# Critical coupling of the 1/Z expansion for two-electron atoms

## Model and premises

Two electrons of mass $m^*$ and charge $-e$ move around a fixed point charge $+Ze$ in a uniform medium of relative permittivity $\kappa$. The motion is nonrelativistic, and $Z$ is a continuous positive parameter. The spins form a singlet, so the spatial wavefunction is symmetric under exchange of the electrons.

With the free-electron mass $m_e$ and $\kappa=1$, the model is a two-electron atom, and $Z=1$ is H⁻. With an effective mass and a host permittivity, it is a model donor in a semiconductor with one isotropic parabolic band. Then $Z=1$ is a donor holding an extra electron, the D⁻ centre.

Lengths and energies are measured in the units

$$\ell^*=\frac{4\pi\kappa\epsilon_{\mathrm{vac}}\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*\ell^{*2}},$$

where $\epsilon_{\mathrm{vac}}$ is the vacuum permittivity. Zero energy means that both electrons are at rest at infinity. For electron positions $\mathbf R_1,\mathbf R_2$ and separation $R_{12}$, the Hamiltonian is

$$H=-\tfrac12\nabla_{R_1}^2-\tfrac12\nabla_{R_2}^2-\frac{Z}{R_1}-\frac{Z}{R_2}+\frac{1}{R_{12}}.\tag{1}$$

The derivation uses four theorems.

1. **Variational principle.** The bottom of the spectrum is the infimum of the energy expectation value over normalised trial functions of finite kinetic energy.
2. **Hunziker–van Winter–Zhislin (HVZ) theorem.** The continuum of (1) begins at the ground energy of the system with one electron removed. Any spectrum below this threshold consists of discrete bound states.
3. **Kato–Rellich theorem.** An isolated nondegenerate eigenvalue has a convergent power series in a sufficiently small coupling, if the perturbation is bounded relative to the unperturbed Hamiltonian. Coulomb potentials meet this condition by Hardy's inequality.
4. **Lieb's bound.** Binding $N$ electrons to a fixed point charge $Z$ by Coulomb forces requires $N<2Z+1$.

## Step 1: Scale out the central charge

Substitute $\mathbf R_i=\mathbf r_i/Z$. Each Laplacian gains a factor $Z^2$, and each inverse distance gains a factor $Z$. The kinetic and attraction terms therefore carry $Z^2$, while the repulsion carries $Z$. Hence $H=Z^2h(\lambda)$, with

$$h(\lambda)=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{r_1}-\frac1{r_2}+\frac{\lambda}{r_{12}},\qquad \lambda=\frac1Z.\tag{2}$$

Let $\varepsilon(\lambda)$ be the bottom of the spectrum of $h(\lambda)$. In units of $E^*$, the lowest energy of (1) is

$$E=Z^2\varepsilon(\lambda).\tag{3}$$

Lowering the central charge is thus equivalent to strengthening the repulsion at fixed attraction.

## Step 2: Define the critical coupling

One electron in the potential $-1/r$ has the levels $-1/(2n^2)$, with $n=1,2,\dots$ By the HVZ theorem, the continuum of $h(\lambda)$ therefore starts at $-1/2$ for every $\lambda\ge0$. We call the pair *bound* when $\varepsilon<-1/2$. The energy needed to remove one electron is

$$B=Z^2\left[-\tfrac12-\varepsilon(\lambda)\right]E^*.\tag{4}$$

Because $1/r_{12}$ is positive, the expectation value of $h(\lambda)$ in any fixed function rises with $\lambda$. The infimum $\varepsilon(\lambda)$ consequently cannot fall as $\lambda$ grows. At $\lambda=0$ the electrons are independent and $\varepsilon=-1$, so the pair is bound.

The couplings that give binding therefore form one interval starting at zero. Its upper end is the **critical coupling**,

$$\lambda_c=\sup\{\lambda\ge0:\ \varepsilon(\lambda)<-\tfrac12\},\qquad Z_c=1/\lambda_c.\tag{5}$$

Lieb's bound with $N=2$ requires $Z>1/2$, so $\lambda_c$ is finite and at most 2.

## Step 3: Evaluate the orbital integrals

The trial functions below are built from normalised 1s orbitals with a positive exponent $a$,

$$u_a(r)=\sqrt{a^3/\pi}\;e^{-ar}.$$

The product of two such orbitals is proportional to a 1s density:

$$u_au_b=s\,u_c^2,\qquad c=\frac{a+b}{2},\qquad s=\frac{(ab)^{3/2}}{c^3}.\tag{6}$$

Their overlap is therefore $s$. We use $\int_0^\infty r^ne^{-kr}dr=n!/k^{n+1}$ for the attraction, and the form $\tfrac12\int\nabla u_a\cdot\nabla u_b\,d^3r$ for the kinetic energy. This gives

$$\langle u_a|-\tfrac12\nabla^2|u_b\rangle=\tfrac12ab\,s,\qquad \langle u_a|r^{-1}|u_b\rangle=c\,s.\tag{7}$$

For $a=b$ these reduce to $a^2/2$ and $a$.

The repulsion follows from Gauss's law. Charge inside radius $r$ acts as if it sat at the origin, and each shell outside contributes a constant potential. The density $u_a^2$ thus produces

$$\phi_a(r)=\frac{4a^3}{r}\int_0^r x^2e^{-2ax}dx+4a^3\int_r^\infty xe^{-2ax}dx=\frac{1-(1+ar)e^{-2ar}}{r}.$$

Its Coulomb energy with the density $u_b^2$ is

$$J(a,b)=4b^3\int_0^\infty r^2e^{-2br}\phi_a(r)\,dr=b-\frac{b^3}{(a+b)^2}-\frac{ab^3}{(a+b)^3}.$$

Over a common denominator,

$$J(a,b)=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3},\qquad J(a,a)=\frac58a.\tag{8}$$

## Step 4: Expand to first order

The ground state of $h(0)$ is $u_1(r_1)u_1(r_2)$, the configuration 1s². Its energy $-1$ is nondegenerate and lies below the next level, $-\tfrac12-\tfrac18$. The Kato–Rellich theorem then gives a power series for small $\lambda$. The linear coefficient is the expectation value of $1/r_{12}$ in the unperturbed state, which is $J(1,1)$:

$$\varepsilon(\lambda)=-1+\tfrac58\lambda+\varepsilon_2\lambda^2+\dots\tag{9}$$

Multiplying by $Z^2$ gives the $1/Z$ expansion, $E=-Z^2+\tfrac58Z+\varepsilon_2+\dots$

The first two terms of (9) are also the expectation value of $h(\lambda)$ in the unperturbed state. The variational principle therefore gives $\varepsilon\le-1+5\lambda/8$ at any $\lambda\ge0$. The right side lies below $-1/2$ for $\lambda<4/5$, so $\lambda_c\ge4/5$.

## Step 5: Turn a trial function into a bound on the coupling

For a normalised symmetric trial function $\psi$, define three positive numbers:

$$T=\langle-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2\rangle,\qquad U=\langle r_1^{-1}+r_2^{-1}\rangle,\qquad W=\langle r_{12}^{-1}\rangle.$$

Now let its size vary through $\psi_\zeta=\zeta^3\psi(\zeta\mathbf r_1,\zeta\mathbf r_2)$, which stays normalised for $\zeta>0$. As in Step 1, kinetic energy scales as $\zeta^2$ and Coulomb energies scale as $\zeta$. Thus

$$\varepsilon(\lambda)\le\zeta^2T-\zeta\,(U-\lambda W).$$

For $\lambda<U/W$, the derivative of the right side vanishes at the positive value $\zeta=(U-\lambda W)/(2T)$. This is the minimum of the parabola, and it gives

$$\varepsilon(\lambda)\le-\frac{(U-\lambda W)^2}{4T}.\tag{10}$$

The right side is below $-1/2$ when $U-\lambda W>\sqrt{2T}$. Every coupling that satisfies this inequality gives binding, so definition (5) implies

$$\lambda_c\ge\frac{U-\sqrt{2T}}{W}.\tag{11}$$

An upper bound on the energy has become a lower bound on the critical coupling.

## Step 6: Apply the bound to the screened 1s² function

For $\psi=u_1(r_1)u_1(r_2)$, equations (7) and (8) give $T=1$, $U=2$ and $W=5/8$. The best scale is $\zeta=1-5\lambda/16$. In the original coordinates each orbital then decays as $e^{-(Z-5/16)R}$, so each electron screens $5/16$ of a unit charge from the other. Equation (10) becomes

$$\varepsilon(\lambda)\le-\left(1-\frac{5\lambda}{16}\right)^2,\qquad 0\le\lambda<\frac{16}{5}.\tag{12}$$

The right side expands to $-1+\tfrac58\lambda-(\tfrac{5}{16})^2\lambda^2$, which matches (9) through first order. Subtracting the common terms, dividing by $\lambda^2$ and letting $\lambda\to0$ shows that $\varepsilon_2\le-(5/16)^2$.

The bound (12) meets the threshold where $1-5\lambda/16=1/\sqrt2$. Calling this coupling $\lambda_s$, we obtain

$$\boxed{\lambda_c\ge\lambda_s=\frac{16}{5}\left(1-\frac1{\sqrt2}\right)}\tag{13}$$

Its value is $\lambda_s$ = 0.937, which proves binding for every charge above $1/\lambda_s$ = 1.067. Since $\lambda_s<1$, this trial function leaves the case $Z=1$ undecided.

## Step 7: Show that the critical coupling lies beyond the crossing

To let one electron stay close to the centre while the other moves farther out, take two different exponents:

$$\psi=\frac{u_a(r_1)u_b(r_2)+u_b(r_1)u_a(r_2)}{\sqrt{2(1+s^2)}}.$$

This *split-shell* function is a configuration interaction of two terms. With the orthogonal orbitals $g=u_a+u_b$ and $d=u_a-u_b$, its numerator equals $\tfrac12[g(r_1)g(r_2)-d(r_1)d(r_2)]$.

Step 5 already optimises the overall size, so we may fix $a+b=2$ and describe the shape by $p=ab$, with $0<p\le1$. Then $c=1$, $s^2=p^3$ and $a^2+b^2=4-2p$.

Each expectation value has a direct part, from either product with itself, and an exchange part, from the cross term. Equation (7) gives

$$T=\frac{\tfrac12(a^2+b^2)+ab\,s^2}{1+s^2}=\frac{2-p+p^4}{1+p^3},\qquad U=\frac{a+b+2c\,s^2}{1+s^2}=2.$$

By (6), the exchange part of the repulsion is $s^2J(1,1)$. With (8),

$$W=\frac{J(a,b)+\tfrac58s^2}{1+s^2}=\frac{p\,(4+p+5p^2)}{8(1+p^3)}.$$

Setting $p=1$ recovers Step 6. Any allowed $p$ gives a valid bound, and we choose $p=1/2$, that is, $a,b=1\pm1/\sqrt2$. Then $T=25/18$, $\sqrt{2T}=5/3$ and $W=23/72$. Equations (10) and (11) become

$$\varepsilon(\lambda)\le-\frac{9}{50}\left(2-\frac{23}{72}\lambda\right)^2,\qquad \lambda_c\ge\frac{2-5/3}{23/72}=\frac{24}{23},\tag{14}$$

where the energy bound holds while the bracket is positive. Combining (13), (14) and Lieb's bound gives

$$\lambda_s<1<\frac{24}{23}\le\lambda_c\le2.\tag{15}$$

The screened crossing $\lambda_s$ therefore lies strictly below the critical coupling. The pair is bound at $Z=1$, so both H⁻ and the model D⁻ centre have a bound state.

Step 7 improves on the earlier trial functions near the threshold, as the plot of the first-order, screened and split-shell ($p=1/2$) upper bounds on $\varepsilon(\lambda)$ shows. Each curve proves binding wherever it lies below $-1/2$, and the three reach this threshold at $\lambda=4/5$, $\lambda_s$ = 0.937 and $24/23$ = 1.043, respectively. At $\lambda=1$, only the split-shell curve is still below it.

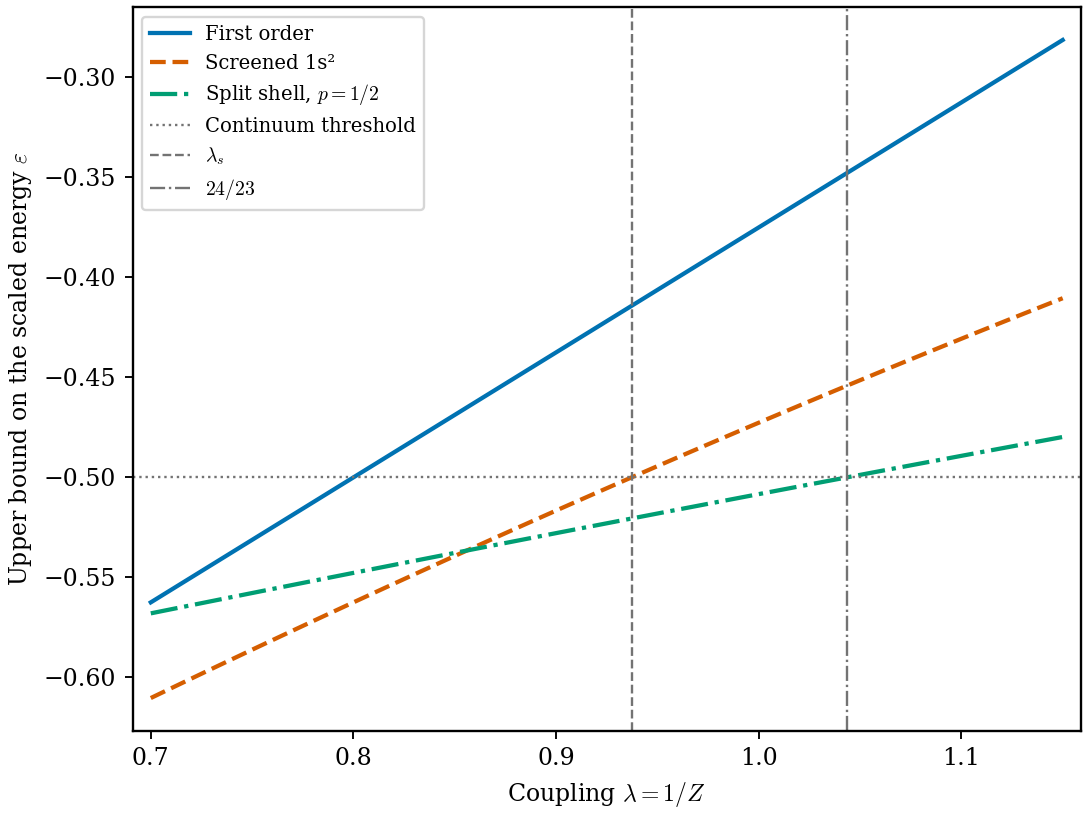

## Numerical illustration: a model donor with noninteger charge

Take a model donor with the assumed parameters $m^*/m_e$ = 0.3 and $\kappa$ = 12, and let $Z$ run from 0.9 to 1.1. The units of the model are $\ell^*$ = 2.12 nm and $E^*$ = 56.7 meV. The assumed parameters set these scales but do not enter $\lambda_c$, because (2) does not contain them.

Inserting the three energy bounds into (4) gives three lower bounds on the removal energy $B$:

$$B_{\mathrm{first}}=\left[\tfrac12Z^2-\tfrac58Z\right]E^*,$$

$$B_{\mathrm{screened}}=\left[\left(Z-\tfrac5{16}\right)^2-\tfrac12Z^2\right]E^*,$$

$$B_{\mathrm{split}}=\left[\tfrac9{50}\left(2Z-\tfrac{23}{72}\right)^2-\tfrac12Z^2\right]E^*.$$

A positive entry in the table proves binding, and a negative entry leaves the question open.

| $Z$ | $\lambda$ | $B_{\mathrm{first}}$ (meV) | $B_{\mathrm{screened}}$ (meV) | $B_{\mathrm{split}}$ (meV) |
|---|---|---|---|---|
| 0.90 | 1.111 | -8.93 | -3.39 | -0.59 |
| 0.95 | 1.053 | -8.08 | -2.54 | -0.09 |
| 1.00 | 1.000 | -7.09 | -1.55 | 0.47 |
| 1.05 | 0.952 | -5.95 | -0.42 | 1.10 |
| 1.10 | 0.909 | -4.68 | 0.86 | 1.79 |

The first-order bound is negative throughout, because it changes sign at $Z=5/4$. The screened bound changes sign at $Z$ = 1.067, and the split-shell bound at $Z=23/24$, or 0.958. Between these last two charges the pair is bound although the screened 1s² energy lies above the threshold.

At $Z=1$ the best scale of the split-shell function is $\zeta$ = 0.605. Its inner and outer orbitals have the decay lengths $\ell^*/(\zeta a)$ = 2.05 nm and $\ell^*/(\zeta b)$ = 11.9 nm. This trial function proves that the model donor holds its second electron by at least 0.47 meV.